# The two-thirds delay law misapplied to a partitioned SRAM

## The wrong attempt

**This attempt is wrong, and so is the delay it ends with.** It seeks the read delay of a macro of $M$ = 16777216 cells, divided into subarrays of $m$ = 65536 cells that are joined by global wires with repeaters.

The model adds wire and bitline delays and leaves out decoders and sense amplifiers. Wire delays are Elmore delays: each resistance times the capacitance downstream of it, summed. Counts of rows, columns and repeaters are treated as continuous.

Take an array of $R$ rows and $K$ columns. A constant cell current $I$ discharges a bitline of zero resistance and capacitance $c_b$ per cell by $\Delta V$ in a time $aR$, where $a=c_b\Delta V/I$. An unbuffered wordline with resistance $r_w$ and capacitance $c_w$ per cell, driven at one end by an ideal source, has the delay

$$\int_0^K r_wc_w(K-x)\,dx=bK^2,\qquad b=\tfrac12 r_wc_w .$$

For a model array, assume $c_b$ = 0.04 fF, $\Delta V$ = 0.1 V, $I$ = 10 µA and $c_w$ = 0.1 fF. Assume also that narrowing the wordline has raised $r_w$ from 5 Ω by a factor of 4. Then $a$ = 0.400 ps, and $b$ has risen from $b_0$ = 0.250 fs to 1 fs.

**Line 1.** The macro holds $M=RK$ cells, so its delay is

$$T(K)=\frac{aM}{K}+bK^2 .$$

**Line 2.** The derivative $-aM/K^2+2bK$ vanishes at

$$K_*=\left(\frac{aM}{2b}\right)^{1/3},$$

which is the minimum because the second derivative is positive for $K>0$.

**Line 3.** There $aM/K_*=2bK_*^2$, so the least delay is

$$T_*(M)=3bK_*^2=3b^{1/3}\left(\frac{aM}{2}\right)^{2/3}.$$

The **wrong answer** for the macro is 6.72 ns.

## The symptom

Quadruple $M$ while keeping the subarray and the shape of the macro fixed. The delay inside a subarray stays the same. The global route doubles in length and contains twice as many identical repeater stages, so its delay doubles. The total can therefore at most double, yet Line 3 multiplies it by $4^{2/3}$ = 2.52.

Line 2 gives a second warning. It calls for 1497 cells on one unbuffered wordline and 1.12 × 10⁴ on one bitline, a single array as large as the whole macro.

## The faulty line

Line 1 is at fault. Setting $R=M/K$ in the bitline delay and using the same $K$ in the wordline delay assumes that both lines run unbroken across all $M$ cells. In the partitioned macro they end at the subarray boundary, so $RK=m$. The remaining distance is covered by global wires, which Line 1 omits.

Lines 2 and 3 follow correctly from Line 1. They hold for an unpartitioned array with bitline delay $aR$ and unbuffered wordline delay $bK^2$.

## The mended derivation

**Subarray.** Each subarray meets those premises, so Lines 2 and 3 apply with $m$ in place of $M$. They give $K_*$ = 236, $R_*=m/K_*$ = 278 and $T_*(m)$ = 167 ps.

**Global wire.** Let the wire have resistance $r$ and capacitance $c$ per unit length. Model each repeater by an output resistance $R_d$ and an input capacitance $C_d$. A stage of length $\ell$ has the Elmore delay

$$t(\ell)=R_d(c\ell+C_d)+r\ell\left(\tfrac12c\ell+C_d\right).$$

The delay per unit length is

$$\frac{t}{\ell}=R_dc+rC_d+\frac{R_dC_d}{\ell}+\frac{rc\ell}{2}.$$

It is least at $\ell_*=\sqrt{2R_dC_d/(rc)}$, where it equals

$$\tau=R_dc+rC_d+\sqrt{2R_dC_drc}.$$

Since $\tau$ does not depend on the total length $L$, the repeated wire has the delay $\tau L$.

**Macro.** Take a square macro with a fixed area $A$ per cell, periphery included, and its port at one corner. Take the longest read path to run parallel to the edges to the opposite corner and back, so that $L=4\sqrt{AM}$. This length is independent of $K$, so the subarray optimum stands, and

$$\boxed{T_{\rm macro}=3b^{1/3}\left(\frac{am}{2}\right)^{2/3}+4\tau\sqrt{AM}}$$

At fixed $m$ the growth exponent is

$$\frac{d\ln T_{\rm macro}}{d\ln M}=\frac12\,\frac{\tau L}{T_*(m)+\tau L}.$$

It lies below $1/2$ and tends to $1/2$ as $M\to\infty$. The ratio $T_*(M)/T_{\rm macro}$ therefore grows as $M^{1/6}$ for large $M$.

## The size of the error

Assume $r$ = 50 Ω/µm, $c$ = 0.2 fF/µm, $R_d$ = 1000 Ω, $C_d$ = 2 fF and $A$ = 0.03 µm². Then $\ell_*$ = 20 µm, $\tau$ = 0.500 ps/µm and $L$ = 2.84 mm. The global wires contribute 1.42 ns, and the growth exponent is 0.45.

In each row below, the subarray shape and the repeater spacing are optimized afresh.

| Model case | Wrong delay (ns) | Mended delay (ns) | Wrong / mended |
|---|---|---|---|
| Wordline before narrowing, $b_0$ | 4.24 | 1.52 | 2.78 |
| Narrow wordline, $b$ | 6.72 | 1.59 | 4.24 |
| Narrow wordline, global $r$ also multiplied by 4 | 6.72 | 3.00 | 2.24 |

For the narrow-wordline macro, the slip overstates the delay by a factor of 4.24. It also misplaces the cost of narrow wires. It predicts that the rise in $b$ slows the macro by 58.7 %, whereas the mended delay rises by 4.0 %, because the factor $b^{1/3}$ multiplies the subarray term and leaves the global term unchanged. Raising the global resistance by the same factor adds a further 89.5 % to the mended delay, a change that the wrong formula misses because it contains no $r$.

The wrong delay $T_*(M)$ outgrows the mended delay $T_{\rm macro}$ as cells are added, here with the narrow wordline and with $m$ = 65536 and $\tau$ = 0.500 ps/µm held fixed. On logarithmic axes the wrong delay is a straight line of slope $2/3$, while the mended delay, the sum of the constant $T_*(m)$ and the global term $\tau L$, approaches the slope $1/2$ of that term. The overstatement, a factor of 4.24 at the model macro, therefore keeps growing with $M$.

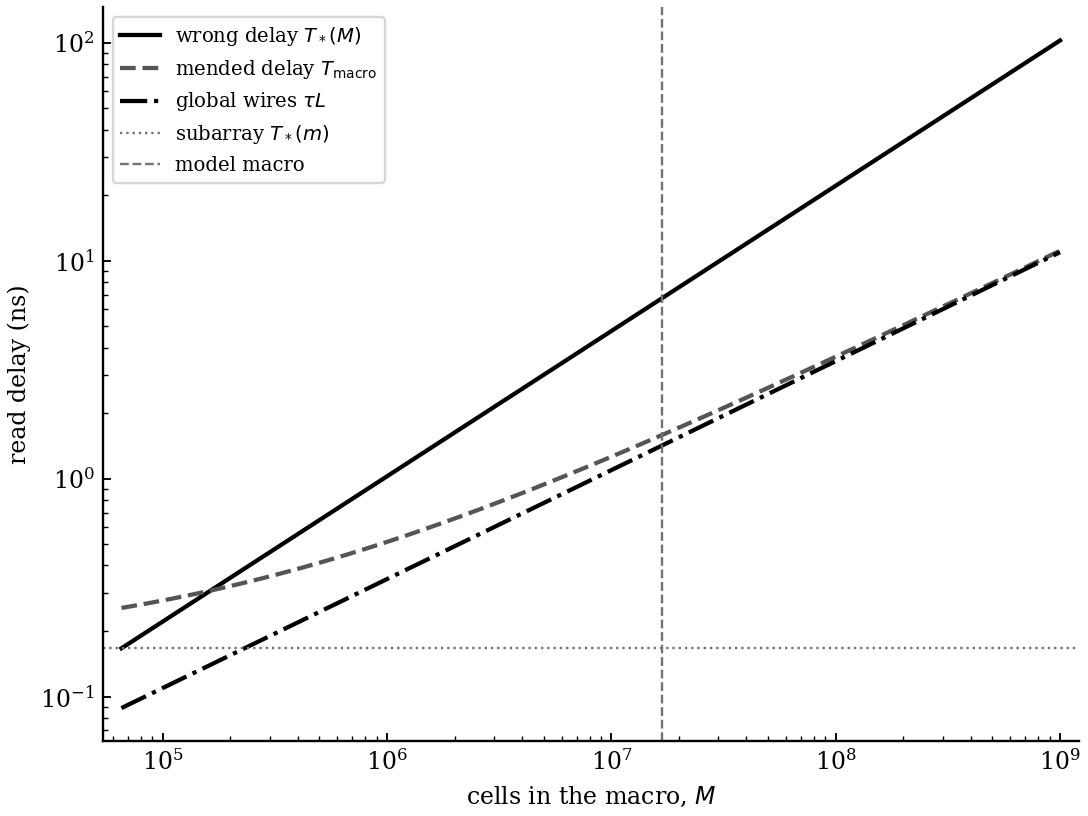

